# Quasiparticle pole: Z, effective mass and width from the self-energy

Close to the Fermi surface, the retarded Green function of an interacting electron gas splits into a narrow pole term and a remainder:

$$G^R(k,\omega)=\frac{Z}{\omega-v^*(k-k_F)+i\gamma}+G_{\rm inc}(k,\omega).$$

Its parameters follow from the self-energy $\Sigma=\Sigma'+i\Sigma''$:

$$Z=\frac{1}{1-\partial_\omega\Sigma'},\qquad \frac{m}{m^*}=Z\left[1+\frac{m}{k_F}\,\partial_k\Sigma'\right],\qquad \gamma=Z\,|\Sigma''|,\qquad \frac1\tau=2\gamma .$$

The derivatives are taken at $k=k_F$, $\omega=0$. The imaginary part $\Sigma''$ is taken at the quasiparticle's own momentum and energy. The velocity is $v^*=k_F/m^*$, and $v^*(k-k_F)$ is the quasiparticle energy to first order in $k-k_F$.

This page derives the result twice. Route A expands the Dyson equation. Route B builds a normalised quasiparticle state and lets it decay. A worked example follows, and the last section lists what each route assumes.

## Conventions and common premises

- The temperature is zero, the gas is isotropic and unpolarised, and the spin index is dropped.
- $\hbar=1$ in the derivations. It is restored in the worked example.
- $\omega$ is measured from the chemical potential $\mu$, and $m$ is the bare mass.
- The self-energy is defined by
$$G^R(k,\omega)=\frac{1}{\omega-\xi_k-\Sigma(k,\omega)},\qquad \xi_k=\frac{k^2}{2m}-\mu .$$
- The spectral function $A=-\,{\rm Im}\,G^R/\pi$ is non-negative, and $\int A\,d\omega=1$ by the fermion anticommutator.
- The Fermi momentum satisfies $\xi_{k_F}+\Sigma'(k_F,0)=0$.
- Near the Fermi surface $\Sigma''(k,\omega)=-C(k)\,\omega^2+o(\omega^2)$, uniformly in $k$, with $C$ continuous and $C(k_F)>0$.
- $v^*>0$.
- $\tau$ is the decay time of the occupation, that is, of the squared modulus of the quasiparticle amplitude.

## Route A: expanding the Dyson equation

**Step 1: the energy.** Define $E_k$ as the root of

$$E_k=\xi_k+\Sigma'(k,E_k)$$

that goes to zero at $k_F$. If $\Sigma'$ is continuously differentiable and $1-\partial_\omega\Sigma'>0$ at the Fermi surface, the implicit function theorem supplies this root. Differentiating the equation with respect to $k$ gives

$$\frac{dE_k}{dk}=\frac{k}{m}+\partial_k\Sigma'+\partial_\omega\Sigma'\,\frac{dE_k}{dk}.$$

Collect the terms in $dE_k/dk$ and set $k=k_F$:

$$v^*=\frac{k_F/m+\partial_k\Sigma'}{1-\partial_\omega\Sigma'}=Z\left[\frac{k_F}{m}+\partial_k\Sigma'\right].$$

With $v^*=k_F/m^*$, multiplication by $m/k_F$ yields the stated mass ratio. Hence $E_k=v^*(k-k_F)+o(k-k_F)$.

**Step 2: the denominator near $E_k$.** Set

$$\gamma_k=Z\,|\Sigma''(k,E_k)|.$$

This is of order $E_k^2$. Consider frequencies with $|\omega-E_k|$ of order $\gamma_k$. Expand about $E_k$, not about zero: an error of order $o(k-k_F)$ in the energy could exceed the width, which is of second order. The real part of the denominator is

$$\omega-\xi_k-\Sigma'(k,\omega)=(\omega-E_k)\left[1-\partial_\omega\Sigma'(k_F,0)+o(1)\right],$$

because $\partial_\omega\Sigma'$ is continuous. For the imaginary part, $\omega/E_k\to1$ in this range, so

$$\Sigma''(k,\omega)=\Sigma''(k,E_k)\,[1+o(1)].$$

Combining the two, with $-i\Sigma''=+i|\Sigma''|$, gives

$$\frac{1}{G^R(k,\omega)}=\frac{\omega-E_k+i\gamma_k+o(\gamma_k)}{Z}.$$

Inverting this expression gives the pole term. The plus sign before $i\gamma$ places the pole in the lower half-plane, as a retarded function requires.

**Step 3: the pole itself.** Suppose that $\Sigma$ continues analytically from the upper half-plane through the real axis near $E_k$, with the same first-order expansion. On a circle of radius $\eta\gamma_k$ around $E_k-i\gamma_k$, with fixed $0<\eta<1$, the remainder $o(\gamma_k)$ is eventually smaller than $|\omega-E_k+i\gamma_k|=\eta\gamma_k$. By Rouché's theorem the continued denominator has one zero inside. Since $\eta$ is arbitrary, the pole of the continued $G^R$ lies at $E_k-i\gamma_k+o(\gamma_k)$.

**Step 4: the lifetime.** For $t>0$ the pole term transforms to

$$\int\frac{d\omega}{2\pi}\,\frac{Z\,e^{-i\omega t}}{\omega-E_k+i\gamma_k}=-iZ\,e^{-iE_kt-\gamma_kt}.$$

The amplitude decays at the rate $\gamma_k$, its squared modulus at the rate $2\gamma_k$. Therefore $1/\tau=2\gamma_k$.

**Step 5: the remainder.** The pole term contributes a Lorentzian of area $Z$ to $A$. The total area is one, so $G_{\rm inc}$ carries the area $1-Z$.

## Route B: a dressed state and its decay

This route does not expand the Dyson denominator. It represents $G^R$ by an auxiliary Hermitian Hamiltonian, finds a normalised state in it, and reads off overlap, velocity and decay rate.

**Step 1: a spectral form of the self-energy.** For $z=x_0+iy$ with $y>0$, write $G(z)=\int A(x)\,dx/(z-x)$. Then

$${\rm Im}\,\frac1{G(z)}=\frac{y\int A\,|z-x|^{-2}dx}{\left|\int A\,(z-x)^{-1}dx\right|^2}\ \ge\ y,$$

where the inequality is that of Cauchy and Schwarz with $\int A\,dx=1$. So $\Sigma(z)=z-\xi_k-1/G(z)$ has ${\rm Im}\,\Sigma\le0$ in the upper half-plane. If $A$ has a finite second moment, $\Sigma$ tends to a real constant $\Sigma_\infty(k)$ at large imaginary $z$. Nevanlinna's representation theorem then gives, for a continuous spectrum,

$$\Sigma(k,z)=\Sigma_\infty(k)+\int\frac{J_k(x)}{z-x}\,dx,\qquad J_k(x)=\frac{|\Sigma''(k,x)|}{\pi}\ge0 .$$

**Step 2: the auxiliary Hamiltonian.** Put levels $|j\rangle$ at energies $x_j$ with spacing $\Delta$, and let $V_j=\sqrt{J_k(x_j)\Delta}$. With $h_k=\xi_k+\Sigma_\infty(k)$ define

$$H=h_k|0\rangle\langle0|+\sum_jx_j|j\rangle\langle j|+\sum_jV_j\big(|0\rangle\langle j|+|j\rangle\langle0|\big).$$

Eliminating the levels $|j\rangle$ from $(z-H)|\psi\rangle=|0\rangle$ gives

$$\langle0|(z-H)^{-1}|0\rangle=\Big[z-h_k-\sum_j\frac{V_j^2}{z-x_j}\Big]^{-1}.$$

For $\Delta\to0$ at fixed ${\rm Im}\,z>0$ this equals $G(k,z)$. The amplitude for remaining in $|0\rangle$ therefore carries the time dependence of $G^R$.

**Step 3: separating dressing from decay.** Choose a small energy $E\ne0$ and a window $|x-E|<\delta$ with $\delta=|E|^{3/2}/w^{1/2}$, where $w$ is any fixed energy. Let $H_{\rm out}$ be $H$ without the couplings $V_j$ inside the window. Direct substitution shows that

$$|q\rangle=\sqrt{Z_k}\,\Big(|0\rangle+\sum_{\rm out}\frac{V_j}{E-x_j}|j\rangle\Big)$$

is an eigenstate of $H_{\rm out}$ with energy $E$, provided that

$$E=h_k+\sum_{\rm out}\frac{V_j^2}{E-x_j}.$$

This condition selects the momentum $k$ that belongs to $E$. As $E\to0$, the sum becomes the principal-value integral in $\Sigma'$, so $k\to k_F$.

**Step 4: the overlap.** Normalising $|q\rangle$ gives

$$\frac1{Z_k}=1+\int_{\rm out}\frac{J_k(x)}{(E-x)^2}\,dx .$$

Near zero $J_k(x)\le c\,x^2$, and $x^2\le2(x-E)^2+2E^2$. The first term leaves a bounded integrand. The second contributes at most $2cE^2\cdot2/\delta$, which vanishes as $|E|^{1/2}$. Dominated convergence then gives

$$\frac1Z=1+\int\frac{J_{k_F}(x)}{x^2}\,dx .$$

To identify the integral, subtract the spectral form at two frequencies:

$$\frac{\Sigma'(k_F,\omega)-\Sigma'(k_F,0)}{\omega}={\rm P}\!\!\int\frac{J_{k_F}(x)}{x(\omega-x)}\,dx\ \longrightarrow\ -\int\frac{J_{k_F}(x)}{x^2}\,dx\qquad(\omega\to0).$$

Thus $Z^{-1}=1-\partial_\omega\Sigma'$. Since $J\ge0$, this route also proves $0<Z\le1$. The weight missing from $|0\rangle$ sits in the dressing cloud of levels outside the window.

**Step 5: the velocity.** The Hellmann–Feynman theorem with a fixed window gives

$$\frac{dE}{dk}=\langle q|\partial_kH_{\rm out}|q\rangle=Z_k\Big[\frac km+\partial_k\Sigma_\infty+\int_{\rm out}\frac{\partial_kJ_k(x)}{E-x}\,dx\Big],$$

because $2V_j\,\partial_kV_j=\partial_kJ_k(x_j)\,\Delta$. Letting the window follow $E$ alters the eigenvalue condition by terms of order $J_k(E)/\delta$ per unit change of $E$, and these vanish as $|E|^{1/2}$. In the limit, the last two terms in the bracket combine to $\partial_k\Sigma'(k_F,0)$:

$$v^*=Z\left[\frac{k_F}{m}+\partial_k\Sigma'\right].$$

This is again $m/m^*=Z[1+(m/k_F)\partial_k\Sigma']$.

**Step 6: the decay.** Now restore the couplings in the window. A level $|i\rangle$ there couples to the dressed state through its bare component:

$$\langle i|H|q\rangle=\sqrt{Z_k}\,V_i .$$

The density of levels is $1/\Delta$, so Fermi's golden rule gives

$$\frac1\tau=2\pi\,\frac{Z_kV_i^2}{\Delta}=2\pi Z_kJ_k(E)=2Z_k|\Sigma''(k,E)| .$$

The window suits this rule. The rate is of order $E^2$, so its ratio to $\delta$ vanishes as $|E|^{1/2}$. The ratio $\delta/|E|$ vanishes too, so $J_k$ becomes constant across the window.

**Step 7: back to the Green function.** An occupation decaying as $e^{-t/\tau}$ has the amplitude $e^{-iEt-t/(2\tau)}$. Starting in $|0\rangle$ and projecting back onto $|0\rangle$ each contribute $\sqrt{Z_k}$. The coherent part is therefore

$$-i\int_0^\infty dt\,e^{i\omega t}\,Z_k\,e^{-iEt-t/(2\tau)}=\frac{Z_k}{\omega-E+i/(2\tau)} .$$

Comparison with the pole term gives $\gamma=1/(2\tau)=Z|\Sigma''|$. All parts of the result are recovered.

## Worked example: a model of aluminium

Aluminium is represented here by a homogeneous electron gas with the given density parameter $r_s=$ 2.07. A sphere of radius $r_sa_0$ holds one electron on average, hence

$$k_F=\frac{(9\pi/4)^{1/3}}{r_s\,a_0}.$$

The self-energy is a model. Its static part makes $h_k=(1+b)\,\hbar v_F(k-k_F)$ near the Fermi surface, with $v_F=\hbar k_F/m$, and its dynamic part is

$$\Sigma_{\rm d}(\omega)=\frac{\lambda W^2\omega}{(\omega+iW)^2}.$$

The assumed parameters are $\lambda=$ 0.3, $b=$ 0.2 and $W=$ 12 eV. The resulting quasiparticle parameters belong to this model, not to measured aluminium.

The pole of $\Sigma_{\rm d}$ lies at $-iW$, in the lower half-plane, so the model is causal. Separating real and imaginary parts gives

$$\Sigma_{\rm d}'=\frac{\lambda W^2\omega(\omega^2-W^2)}{(\omega^2+W^2)^2},\qquad \Sigma_{\rm d}''=-\frac{2\lambda W^3\omega^2}{(\omega^2+W^2)^2}.$$

Route A needs the slope at zero, $\partial_\omega\Sigma'=-\lambda$. Route B needs the integral

$$\int_{-\infty}^{\infty}\frac{2\lambda W^3}{\pi(x^2+W^2)^2}\,dx=\lambda .$$

Both give $Z=1/(1+\lambda)$. The momentum slope is $\partial_k\Sigma'=b\hbar v_F$, so $m/m^*=Z(1+b)$.

Take a quasiparticle at $(k-k_F)/k_F=$ 0.01. With $\hbar$ restored, $E=\hbar v^*(k-k_F)$ and $\tau=\hbar/(2\gamma)$.

| Quantity | Relation | Model value |
|---|---|---|
| Fermi momentum | $k_F$ | 17.5 nm⁻¹ |
| Pole weight | $Z=1/(1+\lambda)$ | 0.769 |
| Mass ratio | $m^*/m=(1+\lambda)/(1+b)$ | 1.08 |
| Velocity | $v^*=\hbar k_F/m^*$ | 1.87 × 10⁶ m/s |
| Energy | $E=\hbar v^*(k-k_F)$ | 216 meV |
| Half-width | $\gamma=Z\lvert\Sigma_{\rm d}''(E)\rvert$ | 1.79 meV |
| Occupation lifetime | $\tau=\hbar/(2\gamma)$ | 184 fs |

**Check against the model's own pole.** The pole is a complex root of

$$\omega-(1+b)\hbar v_F(k-k_F)-\Sigma_{\rm d}(\omega)=0 .$$

Set $\omega=W(x-iy)$, $u=1-y$ and $p=(1+b)\hbar v_F(k-k_F)/W$. Multiplication by $(\omega+iW)^2$ separates the equation into its real and imaginary parts:

$$x^3-px^2-(u^2-2uy+\lambda)\,x+pu^2=0,\qquad (2u-y)\,x^2-2pu\,x+y(u^2+\lambda)=0 .$$

Solve the first equation for its linear term and the second for its last term:

$$x=\frac{x^3-px^2+pu^2}{u^2-2uy+\lambda},\qquad y=\frac{2pu\,x-(2u-y)\,x^2}{u^2+\lambda}.$$

Iterating these two relations in turn from $x=E/W$, $y=\gamma/W$ gives a real part of 215.93 meV and a half-width of 1.7932 meV. The formulas of this page give 215.91 meV and 1.7918 meV.

**Which quantities contain Z.** The distance travelled in one lifetime is

$$\ell=v^*\tau=\frac{v^*}{2\gamma/\hbar}=\frac{\hbar\,(\hbar k_F/m)+\partial_k\Sigma'}{2|\Sigma''|}.$$

The factor $Z$ in the velocity cancels the factor $Z$ in the width. At fixed quasiparticle energy, $\ell$ depends on the momentum slope and on $\Sigma''$, with no separate factor $Z$. In the model $\ell=$ 344 nm.

**Half-width and full width.** The pole term gives a spectral peak proportional to $\gamma/[(\omega-E)^2+\gamma^2]$. It falls to half its height at $|\omega-E|=\gamma$. Its full width at half maximum is therefore $2\gamma=\hbar/\tau$. Reading $\gamma$ itself as $\hbar/\tau$ would double the occupation lifetime.

The spectral function $A$ is plotted against $\omega$ for the full model and for its pole term alone, at the larger momentum $(k-k_F)/k_F=$ 0.1, with $r_s=$ 2.07, $\lambda=$ 0.3, $b=$ 0.2 and $W=$ 12 eV held fixed. The pole term reproduces the peak closely, though the full maximum is slightly lower and lies at a slightly higher energy. In the tails the full curve falls below the symmetric Lorentzian on the low-energy side and stays above it on the high-energy side.

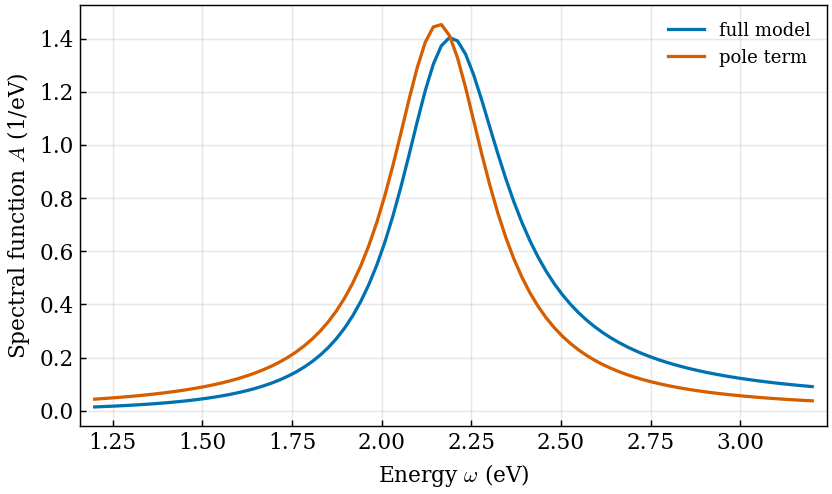

## What each route assumes

Both routes use the common premises listed at the start, and both give the limit $k\to k_F$.

**Route A** is local in frequency. It uses:

- a continuously differentiable $\Sigma'$ near $k_F$ and $\omega=0$;
- $1-\partial_\omega\Sigma'>0$ there;
- an analytic continuation of $\Sigma$ with the same first-order expansion, for the statement about a pole in the complex plane. The Lorentzian form on the real axis does not need it.

The sum rule for $A$ enters only in the weight of the remainder.

**Route B** uses the whole spectrum. It needs:

- $A\ge0$, $\int A\,d\omega=1$ and a finite second moment of $A$;
- a continuous density $J_k(x)$, smooth in $x$ near zero;
- a density differentiable in $k$, with $\partial_kJ_k$ also of order $x^2$ near zero and the integrals over it convergent;
- the golden rule, that is, lowest order in the coupling to the levels in the window, with exponential decay.

In return, Route B derives the positivity of $1-\partial_\omega\Sigma'$, which Route A takes as a premise, and the bound $Z\le1$.